\section{Edge dead width of a nanosheet from lateral confinement}

A carrier's wavefunction vanishes at the side walls of a nanosheet, so a sheet of width $W$ holds less charge than a strip of equal width cut from a laterally unbounded sheet. For nondegenerate carriers the loss equals that of a strip of width $\lambda/2-R$, where $\lambda$ is the thermal wavelength for the lateral mass, $\lambda/2$ is the dead width, and the positive remainder $R$ is at most 6.97 parts in a million of $W$ for $W\ge\lambda$. Two derivations follow, one from the energy levels and one from the density in real space.

\subsection{Model and definition of the effective width}

Let $x$ run along the channel, $y$ across the width and $z$ through the thickness. The hard walls stand at $y=0$ and $y=W$, and the potential inside does not depend on $x$ or $y$. The band is parabolic with its principal axes along $x$, $y$, $z$, so the electron energies are
\begin{equation}
E=\varepsilon_j+\frac{\hbar^2k_x^2}{2m_x}+E_n ,
\label{eq:energy}
\end{equation}
where $\varepsilon_j$ are the levels of the vertical confinement, measured with the band edge included, and $E_n$ are the lateral levels. The degeneracy $g$ counts spin and equivalent valleys with the same masses. The occupation of a state is $e^{(\mu-E)/k_BT}$, the limit of the Fermi function when this factor tends to zero for every state.

Define the two thermal wavelengths
\begin{equation}
\lambda_x=\frac{h}{\sqrt{2\pi m_xk_BT}},\qquad
\lambda=\frac{h}{\sqrt{2\pi m_yk_BT}} .
\label{eq:lambda}
\end{equation}
Since $\hbar^2/(2m_xk_BT)=\lambda_x^2/(4\pi)$, the motion along the channel contributes, per unit length,
\begin{equation}
\int_{-\infty}^{\infty}\frac{dk_x}{2\pi}\,e^{-\lambda_x^2k_x^2/(4\pi)}=\frac{1}{\lambda_x}.
\label{eq:kx}
\end{equation}
The number of electrons per unit channel length is therefore
\begin{equation}
N_1=\frac{g}{\lambda_x}\,S\sum_j e^{(\mu-\varepsilon_j)/k_BT},
\qquad S=\sum_{n=1}^{\infty}e^{-E_n/k_BT}.
\label{eq:N1}
\end{equation}

The reference is a laterally unbounded sheet with the same $\mu$, $T$ and $\varepsilon_j$. There the lateral motion is free as well and gives a factor $1/\lambda$ per unit width, by the same integral as in \eqref{eq:kx}. The areal density of the reference is
\begin{equation}
n_{2D}=\frac{g}{\lambda_x\lambda}\sum_j e^{(\mu-\varepsilon_j)/k_BT}.
\label{eq:n2D}
\end{equation}
The effective width is the width of reference sheet that carries the same charge:
\begin{equation}
W_{\mathrm{eff}}=\frac{N_1}{n_{2D}}=\lambda S .
\label{eq:Weff}
\end{equation}
With electron charge $-e$, the charge per unit length is $-e\,n_{2D}W_{\mathrm{eff}}$. What remains is to evaluate $S$.

\subsection{First derivation: summing the levels}

The lateral equation $-(\hbar^2/2m_y)\varphi''=E\varphi$ with $\varphi(0)=\varphi(W)=0$ has the normalized solutions
\begin{equation}
\varphi_n(y)=\sqrt{\frac{2}{W}}\,\sin\frac{n\pi y}{W},\qquad
E_n=\frac{h^2n^2}{8m_yW^2},\qquad n=1,2,\dots
\label{eq:levels}
\end{equation}
From \eqref{eq:lambda}, $h^2/(m_yk_BT)=2\pi\lambda^2$, so that
\begin{equation}
\frac{E_n}{k_BT}=\pi a^2n^2,\qquad a=\frac{\lambda}{2W}.
\label{eq:a}
\end{equation}

The summand is even in $n$ and equals 1 at $n=0$. A sum over all integers thus counts each level twice and adds one term that belongs to no state:
\begin{equation}
S=\frac12\left(\sum_{n=-\infty}^{\infty}e^{-\pi a^2n^2}-1\right).
\label{eq:half}
\end{equation}

Poisson's summation formula states that $\sum_n f(n)=\sum_k\hat f(k)$, with both sums over all integers and $\hat f(k)=\int f(s)e^{-2\pi iks}ds$, for every smooth $f$ that decays with all its derivatives faster than any power. The Gaussian $f(s)=e^{-\pi a^2s^2}$ meets this condition. Completing the square in the exponent,
\begin{equation}
-\pi a^2s^2-2\pi iks=-\pi a^2\left(s+\frac{ik}{a^2}\right)^2-\frac{\pi k^2}{a^2},
\end{equation}
and shifting the contour back to the real axis, which is allowed because the integrand is entire and vanishes at both ends of the strip, gives
\begin{equation}
\hat f(k)=\frac1a\,e^{-\pi k^2/a^2}.
\label{eq:ft}
\end{equation}
The term $k=0$ is $1/a=2W/\lambda$, and the terms $\pm k$ are equal. Inserting them in \eqref{eq:half} yields
\begin{equation}
S=\frac{W}{\lambda}-\frac12+\frac{2W}{\lambda}\sum_{k=1}^{\infty}e^{-4\pi k^2W^2/\lambda^2}.
\label{eq:S}
\end{equation}
Multiplication by $\lambda$ gives the effective width,
\begin{equation}
W_{\mathrm{eff}}=W-\frac{\lambda}{2}+R,\qquad
R=2W\sum_{k=1}^{\infty}q^{k^2},\qquad q=e^{-4\pi W^2/\lambda^2}.
\label{eq:result}
\end{equation}
Because $k^2\ge k$ and $0<q<1$, a geometric series bounds the remainder:
\begin{equation}
0<R\le\frac{2Wq}{1-q}.
\label{eq:bound}
\end{equation}
The bound on $R/W$ increases with $q$, and $q$ decreases with $W/\lambda$. For $W\ge\lambda$ the remainder is thus at most 6.97 parts in a million of $W$. In \eqref{eq:half} the dead width is traced to the missing state $n=0$: half a term in $S$ is half a wavelength in $W_{\mathrm{eff}}$.

\subsection{Second derivation: images in real space}

This route finds the local density first and does not use the values of $E_n$. With $\beta=1/k_BT$, define
\begin{equation}
G(y,y';\beta)=\sum_n\varphi_n(y)\varphi_n(y')e^{-\beta E_n}.
\label{eq:G}
\end{equation}
The functions $\varphi_n$ are normalized, so
\begin{equation}
S=\int_0^WG(y,y;\beta)\,dy .
\label{eq:trace}
\end{equation}
The lateral Schr\"odinger equation turns the $\beta$-derivative into a diffusion equation,
\begin{equation}
\frac{\partial G}{\partial\beta}=\kappa\frac{\partial^2G}{\partial y^2},\qquad \kappa=\frac{\hbar^2}{2m_y},
\label{eq:diffusion}
\end{equation}
with $G=0$ at both walls. Completeness of the $\varphi_n$ gives $G\to\delta(y-y')$ as $\beta\to0$.

On the unbounded line the solution that starts from a delta function is
\begin{equation}
G_0(u;\beta)=\frac{1}{\sqrt{4\pi\kappa\beta}}\,e^{-u^2/(4\kappa\beta)}=\frac1\lambda\,e^{-\pi u^2/\lambda^2},\qquad u=y-y',
\label{eq:G0}
\end{equation}
where $\lambda^2=4\pi\kappa\beta$ follows from \eqref{eq:lambda}. To satisfy the wall conditions, place positive images at $y'+2kW$ and negative images at $-y'+2kW$:
\begin{equation}
F(y,y';\beta)=\sum_{k=-\infty}^{\infty}\left[G_0(y-y'-2kW)-G_0(y+y'-2kW)\right].
\label{eq:images}
\end{equation}
Four checks establish that $F=G$.

\begin{enumerate}
\item Each term solves \eqref{eq:diffusion}, and the Gaussian decay permits differentiation term by term.
\item At $y=0$, evenness of $G_0$ turns the first sum into $\sum_kG_0(y'+2kW)$. The substitution $k\to-k$ turns the second into the same sum, so $F=0$.
\item At $y=W$ the first sum is $\sum_kG_0(y'+(2k-1)W)$. The second is $\sum_kG_0(y'-(2k-1)W)$, and $k\to1-k$ makes it equal to the first, so $F=0$.
\item For $y$ and $y'$ inside the sheet, $|y-y'|<W$ and $0<y+y'<2W$. Of all the arguments in \eqref{eq:images}, $y-y'$ is the one that can vanish, so $F\to\delta(y-y')$ as $\beta\to0$.
\end{enumerate}

The solution is unique. Let $f$ be smooth and zero near the walls, and let $d(y,\beta)=\int_0^W(F-G)f(y')\,dy'$. Then $d$ solves \eqref{eq:diffusion}, vanishes at the walls and tends to zero as $\beta\to0$. Integration by parts gives
\begin{equation}
\frac{d}{d\beta}\int_0^Wd^2\,dy=-2\kappa\int_0^W\left(\frac{\partial d}{\partial y}\right)^2dy\le0 .
\end{equation}
A nonnegative quantity that starts at zero and cannot grow remains zero. This holds for every such $f$, hence $F=G$ inside the sheet.

Setting $y'=y$ gives the areal density at lateral position $y$, which is $n(y)=n_{2D}\lambda G(y,y;\beta)$:
\begin{equation}
\frac{n(y)}{n_{2D}}=\sum_{k=-\infty}^{\infty}e^{-4\pi k^2W^2/\lambda^2}
-\sum_{k=-\infty}^{\infty}e^{-4\pi(y-kW)^2/\lambda^2}.
\label{eq:density}
\end{equation}
Integrate over the sheet. The first sum is constant in $y$ and gives $W+R$. In the second sum the shifted intervals $[-kW,(1-k)W]$ tile the whole line, so its integral is a single Gaussian integral,
\begin{equation}
\sum_{k=-\infty}^{\infty}\int_0^We^{-4\pi(y-kW)^2/\lambda^2}dy
=\int_{-\infty}^{\infty}e^{-4\pi s^2/\lambda^2}ds=\frac{\lambda}{2}.
\label{eq:tile}
\end{equation}
The difference is $W_{\mathrm{eff}}=W-\lambda/2+R$, in agreement with \eqref{eq:result}.

The density also shows where the charge is missing. For $W\to\infty$ at fixed $y$, \eqref{eq:density} reduces to the profile at a single wall,
\begin{equation}
\frac{n(y)}{n_{2D}}=1-e^{-4\pi y^2/\lambda^2},\qquad
\int_0^\infty e^{-4\pi y^2/\lambda^2}dy=\frac{\lambda}{4}.
\label{eq:wall}
\end{equation}
Each edge accounts for a dead width of $\lambda/4$, and the two edges together for $\lambda/2$.

\subsection{A sheet at elevated temperature}

Take a model semiconductor nanosheet with $W=25$ nm at 400 K and an assumed lateral mass $m_y=0.2\,m_e$. The thermal wavelength is $\lambda=8.33$ nm. The dead width is 4.17 nm in total, or 2.08 nm per edge, and the effective width is 20.8 nm. The sheet lacks 16.7\% of the charge of a reference strip of equal width. The remainder is governed by $q=e^{-113}$.

The table compares the sum over levels, $\lambda S$ with $E_n$ from \eqref{eq:levels}, with $W-\lambda/2$ for three widths at the same temperature and mass.

\begin{center}
\begin{tabular}{ccc}
\hline
$W$ (nm) & $\lambda S$ (nm) & $W-\lambda/2$ (nm)\\
\hline
5 & 0.9417 & 0.8332\\
8 & 3.8333 & 3.8332\\
25 & 20.8332 & 20.8332\\
\hline
\end{tabular}
\end{center}

For the narrowest sheet the two columns differ by 0.109 nm, and the bound \eqref{eq:bound} is 0.110 nm.

The sum over levels bends away from the straight line $W-\lambda/2$ near the zero of that line at $W=\lambda/2$, and it stays positive in narrower sheets. Both are plotted against $W$ at $T=400$ K and $m_y=0.2\,m_e$, together with the width of the reference strip. In wide sheets the effective width runs parallel to that of the reference strip and lies below it by the dead width of 4.17 nm.

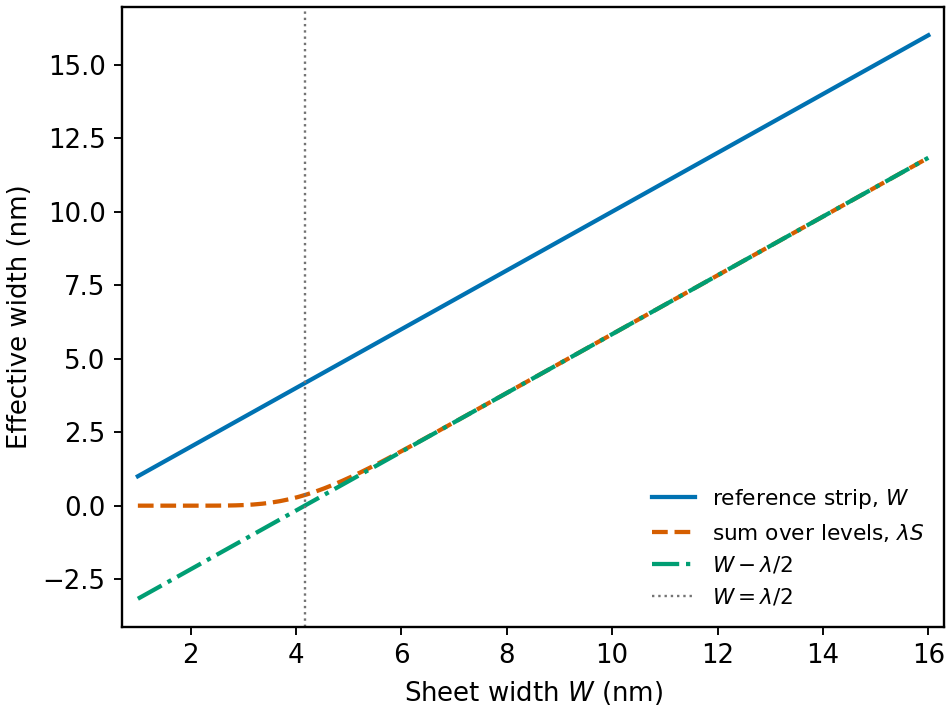

\subsection{What each route assumes}

Both routes share the premises of the model: Maxwell--Boltzmann occupation, a parabolic band with principal axes along the sheet, a flat lateral potential, and straight, parallel hard walls. Both compare the sheet with a reference at equal $\mu$, $T$ and $\varepsilon_j$. Neither assumes that $W$ is large until $R$ is dropped.

The first route also requires the lateral spectrum in closed form, with $E_n\propto n^2$, and Poisson's formula for a smooth, rapidly decaying function. It gives the total charge without its distribution over the width.

The second route requires completeness of the lateral eigenfunctions, a mass that is constant across the sheet so that reflected Gaussians solve the same diffusion equation, and uniqueness of the solution, which was proved above. It gives the density at each point and assigns half of the dead width to each edge.

If several groups of valleys with different lateral masses are occupied, their densities add under the same premises. Group $v$, with reference density $n_v$ and wavelength $\lambda_v$, then contributes $n_v(W-\lambda_v/2)$ to $N_1$, apart from its own remainder. For a single group the dead width scales as $(m_yT)^{-1/2}$ and does not depend on $W$, so at fixed $n_{2D}$ and $T$ the charge per unit length, without the remainder, is a straight line in $W$ that meets zero at $W=\lambda/2$.